# Compression and entropy in a transition pressure

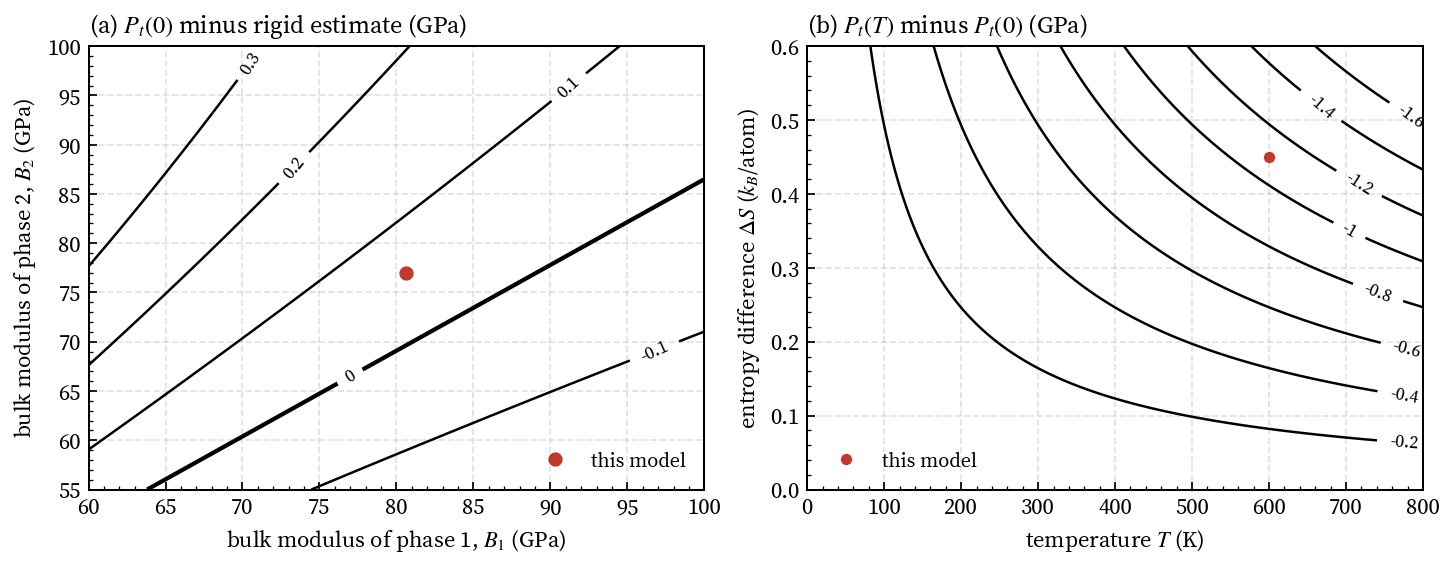

Squeeze a crystal hard enough and a denser phase becomes stable. The simplest estimate of the pressure needed treats both phases as rigid: divide their energy difference by their volume difference. For the two model phases used here, with volumes $V_1 = 27.1$ and $V_2 = 23.6$ Å³/atom and phase 2 higher in energy by 0.083 eV/atom, this gives 3.80 GPa. The figure shows how far two neglected effects move that number.

**Compression.** Panel (a) gives the shift in the zero-temperature transition pressure $P_t(0)$ when both phases follow a Vinet equation of state, for a range of bulk moduli $B_1$ and $B_2$. The red dot lies between the thick zero line and the 0.1 contour, so the correction is below 3% of the rigid estimate.

It is small because two larger changes nearly cancel. To first order, each phase shrinks by $PV/B$ under a pressure $P$, which is about 1 Å³/atom for both phases here. Only the difference between the two shrinkages moves the transition:

$$\delta P \approx \frac{P^2}{2(V_1-V_2)}\left(\frac{V_1}{B_1}-\frac{V_2}{B_2}\right)$$

The shift should therefore vanish where $B_2/B_1 = V_2/V_1 = 0.87$, not where the moduli are equal. Follow the thick line to the right edge of the panel, where $B_1 = 100$ GPa, and read $B_2$ there to check.

**Entropy.** Panel (b) starts from the compressible model and adds temperature $T$ through an entropy difference $\Delta S = S_2 - S_1$. A positive value means that the denser phase has the higher entropy, so heating lowers the transition pressure. The contours are close to hyperbolas because only the product $T\Delta S$ enters: it is subtracted from the energy difference. Read the shift at the red dot and set its size against the one in panel (a). The ratio is nearly twenty.

The energies explain this. At 600 K, $k_BT$ is 0.052 eV, so $\Delta S = 0.45\,k_B$/atom contributes 0.023 eV/atom, more than a quarter of the 0.083 eV/atom that pressure has to overcome.

**Where each effect counts.** For transitions at a few GPa between phases of similar $V/B$, compression can be left out of a first estimate. It matters more towards the upper left of panel (a), where a soft phase 1 meets a stiff phase 2, and at higher transition pressures, since $\delta P$ grows as $P^2$.

Entropy can be left out only when $T\Delta S$ is small. At 600 K, keeping its shift within 0.2 GPa requires $\Delta S$ below about $0.08\,k_B$/atom. The model holds $\Delta S$ fixed as $T$ changes; in real ordered crystals it vanishes towards 0 K, so the left side of panel (b) should not be taken literally for them.

The calculation behind this took 0.06 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
